# Self-accelerating closure of a ridge with inert sidewalls

A stripe whose sidewalls lean inward and do not grow becomes narrower at the top as it becomes taller. If the top still collects the full supply of the original stripe, each new layer takes less time than the one before. A model with four cells gives this acceleration, and its heights agree with the general growth law whenever a row of cells is complete.

## Premises and conventions

The model system is an InGaAs ridge grown on an InP stripe of width $w$ = 500 nm. All areas are cross-sections, that is, crystal volumes per unit length of stripe.

1. Two flat sidewalls start at the edges of the stripe and make the angle $q$ with the base, measured inside the crystal, with $0<q<90^\circ$. They do not grow.
2. The top stays flat and parallel to the base.
3. The top receives the constant total supply $Fw$, an area per unit time. Here $F$ is the vertical growth rate at the start, when the top has width $w$. A uniform vertical flux gives this supply if all material landing on the sidewalls moves to the top and none is lost.

The sidewalls are assumed to be {111} facets on a (001) base, with the stripe along $[1\bar10]$. The normals $[111]$ and $[\bar1\bar11]$ are both perpendicular to the stripe, and each makes an angle with $[001]$ whose cosine is $1/\sqrt3$. Hence $\tan q=\sqrt2$ and $q$ = 54.7°. The initial rate is assumed to be $F$ = 0.2 nm/s.

The sidewalls meet above the middle of the base, at the height

$$H=\frac{w}{2}\tan q .$$

For the model ridge, $H$ = 354 nm.

## The four-cell model

The finished cross-section is a triangle of base $w$ and height $H$. Joining the midpoints of its sides divides it into four congruent triangles, each of area

$$a=\frac14\cdot\frac{wH}{2}=\frac{w^2\tan q}{16}.$$

The lower row holds three cells: two upright and one inverted. The upper row holds one cell. Both rows have height $H/2$.

The supply $Fw$ delivers one cell in the time

$$\tau=\frac{a}{Fw}=\frac{w\tan q}{16F},$$

which is 221 s here. The lower row is filled first, and the height is read when a row is complete:

- After $3\tau$ = 663 s, the height is $H/2$ = 177 nm.
- After $4\tau$ = 884 s, the height is $H$ = 354 nm, and the ridge is closed.

The second half of the height takes one third of the time of the first half. With $H/(4\tau)=2F$, the mean vertical rates are

$$\frac{H/2}{3\tau}=\frac43F,\qquad \frac{H/2}{\tau}=4F .$$

The supply is the same in both rows. The rate triples because the upper row contains one third as much material as the lower row.

## The general law

At height $h$, each sidewall has moved inward by $h/\tan q$. The top width is therefore

$$b=w-\frac{2h}{\tan q}.$$

Adding up the widths from the base to $h$ gives the grown area, which must equal the material supplied:

$$wh-\frac{h^2}{\tan q}=Fwt .$$

This is a quadratic equation in $h$. The root that starts at $h=0$ is

$$h(t)=\frac{w\tan q}{2}\left(1-\sqrt{1-\frac{4Ft}{w\tan q}}\right).$$

The square root reaches zero at the closure time

$$t_c=\frac{w\tan q}{4F},$$

when $h=H$. In terms of $t_c$,

$$h=H\left(1-\sqrt{1-\frac{t}{t_c}}\right),\qquad b=w\sqrt{1-\frac{t}{t_c}} .$$

The supply spreads over the width $b$, so the vertical rate is

$$\frac{dh}{dt}=\frac{Fw}{b}=\frac{F}{\sqrt{1-t/t_c}} .$$

It starts at $F$ and grows without bound as $t$ approaches $t_c$, while the height stays finite. After $t_c$ there is no top left, and the premises describe no further growth.

## Comparing the two

The four-cell model closes at $4\tau=t_c$. At $t=3\tau=\frac34t_c$ the general law gives

$$h=H\left(1-\sqrt{\tfrac14}\right)=\frac H2 ,$$

the height found by counting. The two agree because a complete row of cells fills the same trapezoid as the continuous ridge, and both receive material at the same rate.

The count extends to $N$ rows of equal height. The triangle then contains $N^2$ congruent cells, and row $j$ from the bottom contains $2(N-j)+1$ of them. The first $n$ rows contain

$$\sum_{j=1}^{n}\left[2(N-j)+1\right]=N^2-(N-n)^2$$

cells. Each cell takes the time $t_c/N^2$, so row $n$ is complete at

$$t_n=t_c\left[1-\left(1-\frac nN\right)^2\right].$$

Solving for the height $h_n=nH/N$ gives

$$h_n=H\left(1-\sqrt{1-\frac{t_n}{t_c}}\right),$$

which is the general law at the time $t_n$. For $N=4$ the rows contain 7, 5, 3 and 1 cells:

| Complete rows | Cells filled | Time (s) | Height by counting (nm) | Height from the general law (nm) |
|---|---|---|---|---|
| 1 | 7 | 387 | 88.4 | 88.4 |
| 2 | 12 | 663 | 177 | 177 |
| 3 | 15 | 829 | 265 | 265 |
| 4 | 16 | 884 | 354 | 354 |

## What the collected supply changes

Suppose instead that the top receives the share $Fb$ that falls directly on it, and that material landing on the sidewalls is lost. Then $dh/dt=Fb/b=F$, and closure takes

$$\frac HF=\frac{w\tan q}{2F}=2t_c .$$

For the model ridge this is 1770 s instead of 884 s. The final shape is the same in both cases. Collecting the sidewall material halves the time.

The time $t$ needed to reach the height $h$ is plotted against $h/H$ for both cases, with $w$ = 500 nm, $F$ = 0.2 nm/s and $q$ = 54.7°. With collection the curve flattens towards closure, because each further layer takes less time, and it passes through the times counted for complete rows. Without collection the time rises in proportion to the height and ends at twice the value.

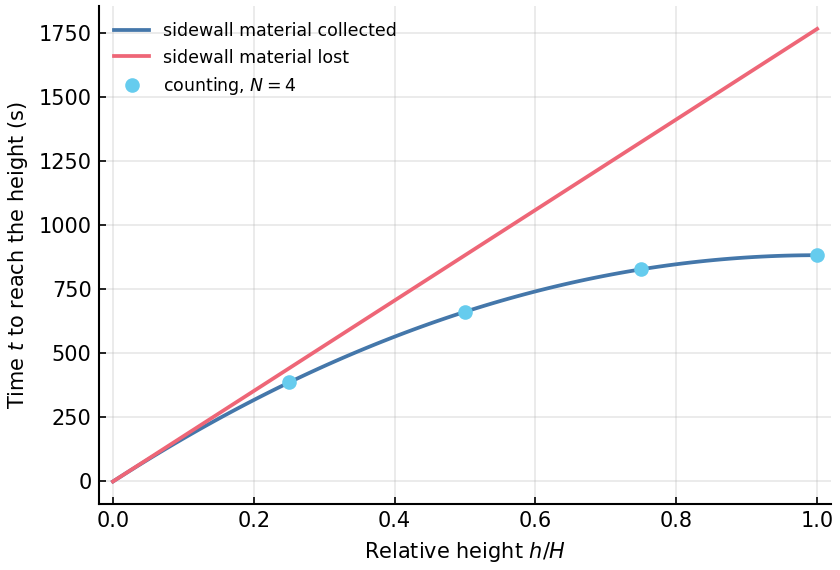

## Worked example: stopping at a chosen top width

**Task.** Growth is to stop when the top is 100 nm wide. Find the stopping time, the rate at that moment, and the effect of stopping 20 s late.

**Solution.** Solving the width law for time gives

$$t_s=t_c\left(1-\frac{b^2}{w^2}\right),$$

which is 849 s. The vertical rate has risen to $Fw/b$ = 1 nm/s. The time left before closure is $t_c\,b^2/w^2$ = 35.4 s.

Stopping 20 s late leaves a top of width 65.9 nm, a loss of 34.1 nm. For a target width of 400 nm, the same delay costs 7.13 nm.

The difference follows from differentiating $b^2=w^2(1-t/t_c)$:

$$\frac{db}{dt}=-\frac{w^2}{2\,b\,t_c}.$$

The top narrows at a rate inversely proportional to its remaining width. Under these premises, a narrow target therefore needs tighter control of the stopping time than a wide one.